# Footing exposure caused by mixed trench widths

## Statement

A silicon-on-insulator (SOI) wafer carries a silicon layer of thickness $H$ on a buried insulator. Trenches of different widths $w$ are etched into it together by a time-multiplexed process, which alternates passivation steps and etch steps. The depth $z$ of a trench is measured downward from the top of the silicon, and the time $t$ from the start of the process. A trench *lands* when $z=H$. *Footing* is the lateral etching of silicon at the foot of a sidewall, where it meets the insulator. The *footing exposure* of a trench is the time from its landing to the end of the process.

Let the cycle-averaged etch rate at the present depth be

$$
\frac{dz}{dt}=\frac{R_0}{1+z/(wA_c)} . \tag{1}
$$

Here $R_0$ is the rate at zero aspect ratio, and $A_c$ is the aspect ratio $z/w$ at which the rate has fallen to one half. Both are constant in time and common to all trenches.

**Result 1: the landing lag.** A trench of width $w$ lands at the time

$$
t(w)=\frac{H}{R_0}+\frac{H^2}{2A_cR_0\,w}. \tag{2}
$$

A trench of width $w_2$ therefore lands earlier than one of width $w_1<w_2$ by

$$
\Delta t=t(w_1)-t(w_2)=\frac{H^2}{2A_cR_0}\left(\frac1{w_1}-\frac1{w_2}\right). \tag{3}
$$

In a process that clears the narrow trench, the footing exposure of the wide trench is at least $\Delta t$. This is the least overetch time that its foot must survive.

**Result 2: a model with two modes.** A model with one downward and one upward flux of etchant in each trench yields Eq. (1) in closed form. Let each cycle have the period $\tau$ and contain an etch step of length $\tau_e$. With the steps resolved, the etch-step time that passes between the two landings is exactly $(\tau_e/\tau)\Delta t$. The clock time between them differs from $\Delta t$ by less than $\tau-\tau_e$.

**Result 3: a general rate law.** Let the rate be $R_0/g(a)$, where $a=z/w$ is the aspect ratio and $g$ is positive and continuously differentiable, with $g(0)=1$. If $m\le g'(a)\le M$ for $0\le a\le H/w_1$, the landing lag $\Delta t_g$ obeys

$$
m\,\frac{H^2}{2R_0}\left(\frac1{w_1}-\frac1{w_2}\right)\le\Delta t_g\le M\,\frac{H^2}{2R_0}\left(\frac1{w_1}-\frac1{w_2}\right). \tag{4}
$$

Equation (3) holds for every layer thickness up to $H$ if and only if $g(a)=1+a/A_c$ on that interval.

**Example.** Take a layer of 25 µm with trenches 2 µm and 10 µm wide. The assumed model parameters listed under "Numbers" give $R_0$ = 60 nm/s and $A_c$ = 20. Under the cycle-averaged law, Eq. (1), the foot of the wide trench in a process that clears the narrow one is exposed for at least 104 s, which is 23.5 % of the time that trench takes to land.

## The two-stream model

### Premises

1. **Geometry.** The two trenches have vertical walls and constant widths $w_1$ and $w_2$. The mask has zero thickness, $H$ is the same for both trenches, and the insulator stops the downward etch.
2. **Two modes.** At a position $x$ below the mouth, $0\le x\le z$, the etchant is described by a downward flux $F_+(x)$ and an upward flux $F_-(x)$, each per unit area of the trench cross-section. The fluxes take their stationary values for the present depth.
3. **Walls.** The walls consume no etchant. Over a vertical distance $dx$ they reverse the direction of a particle with probability $dx/\lambda$. The reversal length is proportional to the width, $\lambda=\ell w$, with a pure number $\ell$ common to both trenches.
4. **Mouth.** During an etch step the entering flux is $F_+(0)=F_0$. It is the same for both trenches and does not change as they deepen or land.
5. **Floor.** A fraction $s$ of the flux arriving at a silicon floor reacts, and the rest is reflected. Each reacting particle removes a volume $\Omega$ of silicon.
6. **Cycle.** Each cycle begins with an interval $\tau_d=\tau-\tau_e>0$, in which a passivating film is deposited and then cleared from the floor, and no silicon is removed. It ends with the etch step of length $\tau_e$. Neither interval depends on width or depth.

Result 2 holds under these six premises. Result 1 needs Eq. (1), a common start and a common $H$, whatever the origin of the rate law.

### The flux that reaches the floor

Between $x$ and $x+dx$ the downward stream loses $F_+\,dx/\lambda$ to the upward stream and gains $F_-\,dx/\lambda$ from it. The upward stream has the opposite balance, but it travels toward smaller $x$. The two signs cancel, so both streams have the same gradient:

$$
\frac{dF_+}{dx}=\frac{dF_-}{dx}=-\frac{F_+-F_-}{\lambda}. \tag{5}
$$

The net downward flux $J=F_+-F_-$ is thus independent of $x$, and

$$
F_+(x)=F_0-\frac{Jx}{\lambda},\qquad F_-(x)=F_+(x)-J .
$$

At the floor $F_-(z)=(1-s)F_+(z)$, which is the same as $J=sF_+(z)$. Inserting $F_+(z)=F_0-Jz/\lambda$ and $\lambda=\ell w$ gives

$$
\frac{F_0}{J}=\frac1s+\frac{z}{\ell w}. \tag{6}
$$

The first term on the right belongs to the reaction at the floor and is the same for both trenches. The second belongs to transport along the trench and is proportional to the aspect ratio.

During an etch step the floor moves down at the speed $v=\Omega J$. By Eq. (6),

$$
v=\frac{v_0}{1+z/(wA_c)},\qquad v_0=\Omega sF_0,\qquad A_c=\frac{\ell}{s}. \tag{7}
$$

The aspect ratio $A_c$ is the one at which the two terms of Eq. (6) are equal. It rises with the reversal length and falls with the reaction probability.

### The depth as a function of time

Let $\theta$ be the etch-step time accumulated since the start. It advances with the clock during etch steps and stands still between them, so $dz/d\theta=v$. Separating the variables in Eq. (7), with $z=0$ at $\theta=0$, gives

$$
\Phi_w(z)\equiv z+\frac{z^2}{2wA_c}=v_0\theta . \tag{8}
$$

The quantity $\Phi_w(z)$ is the *open-field depth*: the depth that silicon etching at the zero-aspect-ratio speed would reach while the trench reaches $z$. The positive root of Eq. (8) is

$$
z=wA_c\left[\sqrt{1+\frac{2v_0\theta}{wA_c}}-1\right]. \tag{9}
$$

Each complete cycle adds $v_0\tau_e$ to $\Phi_w$, whatever the width and the depth. After $n$ cycles $\theta=n\tau_e$ and $t=n\tau$, so that $v_0\theta=R_0t$ with

$$
R_0=v_0\,\frac{\tau_e}{\tau}. \tag{10}
$$

Equation (1), integrated in the same way, gives $\Phi_w(z)=R_0t$. Its solution therefore coincides with the stepwise depth at the end of every cycle completed before landing, for any cycle length. This agreement defines the sense in which Eq. (1) is the cycle-averaged rate of the model.

## Proof of the landing lag

The landing time under Eq. (1) is the integral of the reciprocal rate over the layer:

$$
t(w)=\frac1{R_0}\int_0^H\left(1+\frac{z}{wA_c}\right)dz=\frac{\Phi_w(H)}{R_0}=\frac{H}{R_0}+\frac{H^2}{2A_cR_0\,w}.
$$

This is Eq. (2). The term $H/R_0$ is common to both trenches and cancels in the difference, which leaves Eq. (3). Since $1/w_1>1/w_2$, the lag is positive and the wide trench lands first.

Both trenches are etched until the same stopping time $t_s$. The narrow trench is cleared if $t_s\ge t(w_1)$. The exposure of the wide trench is then

$$
t_s-t(w_2)=\Delta t+\left[t_s-t(w_1)\right]\ge\Delta t, \tag{11}
$$

with equality when the process stops at the landing of the narrow trench. Any margin given to the narrow trench adds in full to the exposure of the wide one. This proves Result 1.

The rate in Eq. (1) is averaged over a cycle and has to be distinguished from the mean rate of the whole etch. By Eq. (2) the latter is

$$
\bar R(w)=\frac{H}{t(w)}=\frac{R_0}{1+H/(2wA_c)},
$$

which is Eq. (1) taken at half the final depth. In terms of mean rates the lag is $\Delta t=H/\bar R(w_1)-H/\bar R(w_2)$.

## The lag with the steps resolved

By Eq. (8), trench $i$ lands when the accumulated etch-step time reaches $\theta_i=\Phi_{w_i}(H)/v_0$. The etch-step time between the landings is

$$
\Delta\theta=\theta_1-\theta_2=\frac{H^2}{2A_cv_0}\left(\frac1{w_1}-\frac1{w_2}\right)=\frac{\tau_e}{\tau}\,\Delta t, \tag{12}
$$

where the last step uses Eq. (10).

The number of etch steps that trench $i$ needs is $N_i=\theta_i/\tau_e=t(w_i)/\tau$, which need not be an integer. The trench lands during cycle number $\lceil N_i\rceil$, the smallest integer not below $N_i$. By then it has passed through $\lceil N_i\rceil$ passivation intervals, because each cycle begins with one. Its landing time on the clock is

$$
T_i=N_i\tau_e+\lceil N_i\rceil\tau_d=t(w_i)+\delta_i\tau_d,\qquad \delta_i=\lceil N_i\rceil-N_i . \tag{13}
$$

Both $\delta_1$ and $\delta_2$ lie in the interval $0\le\delta_i<1$. Hence

$$
T_1-T_2=\Delta t+(\delta_1-\delta_2)\,\tau_d,\qquad \left|T_1-T_2-\Delta t\right|<\tau_d . \tag{14}
$$

Equations (12) and (14) complete the proof of Result 2.

The middle expression in Eq. (12) does not contain $\tau_d$. Shortening the passivation interval at fixed $v_0$ and $A_c$ raises $R_0$ and shortens $\Delta t$, but it leaves the etch-step time $\Delta\theta$ seen by the wide foot unchanged.

## Numbers

The given dimensions are $H$ = 25 µm, $w_1$ = 2 µm and $w_2$ = 10 µm. The following parameters are assumed, and every result that rests on them belongs to the model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Reversal length in units of the width | $\ell$ | 2 |
| Reaction probability at the floor | $s$ | 0.1 |
| Etch-step speed at zero aspect ratio | $v_0$ | 100 nm/s |
| Cycle period | $\tau$ | 10 s |
| Length of the etch step | $\tau_e$ | 6 s |

Equations (7) and (10) give $A_c$ = 20 and $R_0$ = 60 nm/s. Each cycle adds 0.600 µm to the open-field depth, and the common term $H/R_0$ in Eq. (2) is 416.7 s.

| Quantity | Narrow trench | Wide trench |
|---|---|---|
| Final aspect ratio $H/w$ | 12.5 | 2.50 |
| Rate at landing, Eq. (1), in nm/s | 36.9 | 53.3 |
| Mean rate $\bar R$ in nm/s | 45.7 | 56.5 |
| Open-field depth $\Phi_w(H)$ in µm | 32.81 | 26.56 |
| Landing time $t(w)$ in s | 546.9 | 442.7 |
| Etch steps needed, $N_i$ | 54.69 | 44.27 |
| Cycle of landing, $\lceil N_i\rceil$ | 55 | 45 |
| Clock time of landing $T_i$ in s | 548.1 | 445.6 |

Equation (3) gives $\Delta t$ = 104.2 s, or 10.4 cycle periods. With the steps resolved, the landings are $T_1-T_2$ = 102.5 s apart, and $\Delta\theta$ = 62.5 s of this time falls in etch steps. The clock lag differs from $\Delta t$ by 1.7 s, within the bound $\tau_d$ = 4.0 s of Eq. (14).

The depth of the narrow trench at the moment when the wide one lands follows from Eq. (9) with $w=w_1$ and $v_0\theta=\Phi_{w_2}(H)$. It is 21.03 µm, so 3.97 µm of silicon remain under its floor. The lag $\Delta t$ is the time that Eq. (1) takes to remove this remainder.

## Comparison with a general rate law

### Bounds on the lag

For the rate $R_0/g(z/w)$ the landing time is $R_0^{-1}\int_0^H g(z/w)\,dz$, and the lag is

$$
\Delta t_g=\frac1{R_0}\int_0^H\left[g\!\left(\frac{z}{w_1}\right)-g\!\left(\frac{z}{w_2}\right)\right]dz . \tag{15}
$$

Both arguments of $g$ lie between $0$ and $H/w_1$. By the mean value theorem the bracket equals $g'(a^*)\,z\,(1/w_1-1/w_2)$ for some $a^*$ between the two arguments. Replacing $g'(a^*)$ by $m$ or by $M$ and using $\int_0^H z\,dz=H^2/2$ gives Eq. (4).

If $m>0$, the wide trench lands first, and the argument of Eq. (11) makes $\Delta t_g$ its least exposure. In the two-stream model $g'=1/A_c$ at every aspect ratio. The two bounds then coincide and Eq. (4) reduces to Eq. (3).

### The rate law that Eq. (3) requires

Suppose that for one pair of widths Eq. (15) agrees with Eq. (3) for every thickness up to $H$. Differentiate both with respect to the thickness, and write $a$ for the thickness divided by $w_1$. With $\rho=w_1/w_2<1$ the result is

$$
g(a)-g(\rho a)=\frac{(1-\rho)\,a}{A_c},\qquad 0\le a\le \frac{H}{w_1}.
$$

Apply this relation at $a,\ \rho a,\ \dots,\ \rho^{k-1}a$ and add the $k$ equations. The left sides telescope and the right sides form a geometric sum:

$$
g(a)-g(\rho^ka)=\frac{(1-\rho^k)\,a}{A_c}.
$$

As $k\to\infty$, continuity gives $g(\rho^ka)\to g(0)=1$, so $g(a)=1+a/A_c$. The converse is Result 1, and Result 3 is proved. Among rate laws that depend on width and depth through the aspect ratio, the law of the two-stream model is thus the only one that gives Eq. (3) at every thickness.

### Two curved laws with the same initial slope

Two further model laws share the values $g(0)=1$ and $g'(0)=1/A_c$ with the linear one. With $u=H/(wA_c)$, their landing times are

$$
g(a)=e^{a/A_c}:\qquad t(w)=\frac{H}{R_0}\,\frac{e^u-1}{u},
$$

$$
g(a)=1+\ln\!\left(1+\frac{a}{A_c}\right):\qquad t(w)=\frac{H}{R_0}\,\frac{(1+u)\ln(1+u)}{u}.
$$

In the same notation Eq. (2) reads $t(w)=(H/R_0)(1+u/2)$. The example has $u_1$ = 0.625 for the narrow trench and $u_2$ = 0.125 for the wide one.

Over the interval of Result 3 the slope of the exponential law rises from $1/A_c$ to $e^{u_1}/A_c$. The slope of the logarithmic law falls from $1/A_c$ to $1/[A_c(1+u_1)]$. These end values are the $m$ and $M$ of Eq. (4).

| Law for $g$ | Lower bound in s | Lag in s | Upper bound in s |
|---|---|---|---|
| Logarithmic | 64.1 | 84.3 | 104.2 |
| Linear (two-stream model) | 104.2 | 104.2 | 104.2 |
| Exponential | 104.2 | 135.0 | 194.6 |

The logarithmic law gives 0.81 times the lag of the linear law, and the exponential law gives 1.30 times that lag. The initial slope of $g$ therefore does not fix the exposure. By Eq. (4), Eq. (3) evaluated with $1/A_c=g'(0)$ is a lower bound if $g$ is convex and an upper bound if $g$ is concave.

The lags of the three laws nearly coincide in thin layers, where only the common initial slope of $g$ matters, and fan out as the layer thickens. The figure plots them against $H$ for $w_1$ = 2 µm, $w_2$ = 10 µm, $R_0$ = 60 nm/s and $A_c$ = 20, with the example marked at 25 µm. The lag of the linear law grows as $H^2$, while that of the convex exponential law stays above it and that of the concave logarithmic law stays below it.

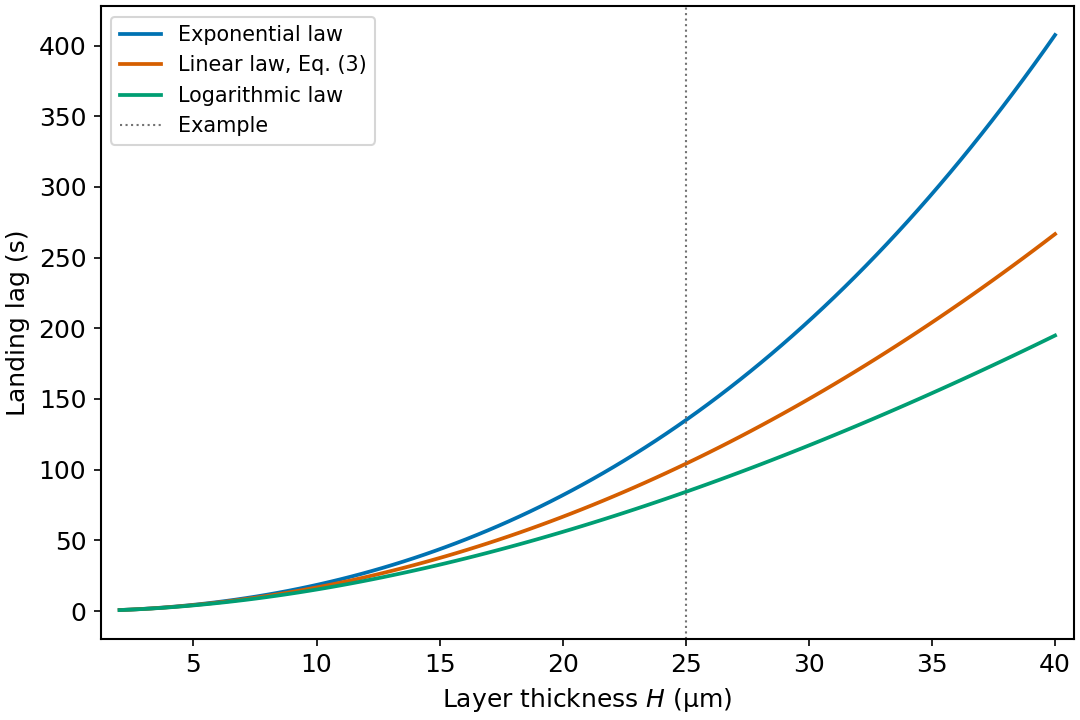

## Consequences for layout and end point

The following consequences use the cycle-averaged law, Eq. (1).

### More than two widths

The landing time in Eq. (2) decreases with $w$. In a layout with many widths, the narrowest trench sets the earliest stopping time and the widest receives the longest exposure. If the process stops when the narrowest trench, of width $w_1$, lands, a trench of width $w$ has the exposure

$$
t(w_1)-t(w)=\Delta t_\infty\left(1-\frac{w_1}{w}\right),\qquad \Delta t_\infty=\frac{H^2}{2A_cR_0\,w_1}. \tag{16}
$$

The exposure reaches half of its limit $\Delta t_\infty$ at $w=2w_1$. For the model parameters and $w_1$ = 2 µm it takes these values:

| Width $w$ in µm | Landing time in s | Exposure in s |
|---|---|---|
| 3 | 503.5 | 43.4 |
| 5 | 468.8 | 78.1 |
| 10 | 442.7 | 104.2 |
| 20 | 429.7 | 117.2 |
| Open field, $w\to\infty$ | 416.7 | 130.2 |

### Overetch after an end point

Let an end-point signal mark the landing of the wide trench. To clear the narrow trench, the etch has to continue for at least the following fraction of the time already elapsed:

$$
\frac{\Delta t}{t(w_2)}=\frac{u_1-u_2}{2+u_2}. \tag{17}
$$

This fraction does not contain $R_0$, so a uniform change of all rates leaves it unchanged. In the example it is 23.5 %.

### The process window

Suppose that a foot tolerates an exposure of at most $t_f$, taken to be the same for every width. The stopping time must then satisfy $t(w_1)\le t_s\le t(w_2)+t_f$. Such a time exists if and only if $\Delta t\le t_f$, that is,

$$
\frac1{w_1}-\frac1{w_2}\le\frac{2A_cR_0\,t_f}{H^2}. \tag{18}
$$

The permitted spread of reciprocal widths falls as $1/H^2$: doubling the layer thickness divides it by four.

With an assumed tolerance $t_f$ = 60 s, the lag of the example exceeds $t_f$ and no stopping time meets both conditions. By Eq. (18), any one of three changes restores the window, with the other quantities held fixed:

- the wide trench is narrowed to at most 3.71 µm;
- the narrow trench is widened to at least 3.03 µm;
- the layer is thinned to at most 19.0 µm.

### A mask of finite thickness

Replace the mask of premise 1 by one of constant thickness $h_m$, whose openings have the widths of the trenches and obey premise 3. The etchant then travels the distance $z+h_m$, which takes the place of $z$ in Eqs. (6) and (7). The landing time gains the term $Hh_m/(wA_cR_0)$, and the lag becomes

$$
\Delta t_m=\frac{H^2+2Hh_m}{2A_cR_0}\left(\frac1{w_1}-\frac1{w_2}\right)=\Delta t\left(1+\frac{2h_m}{H}\right). \tag{19}
$$

The dependence on the two widths is unchanged. An assumed mask thickness of 2 µm raises the least exposure of the wide foot in the example from 104 s to 121 s.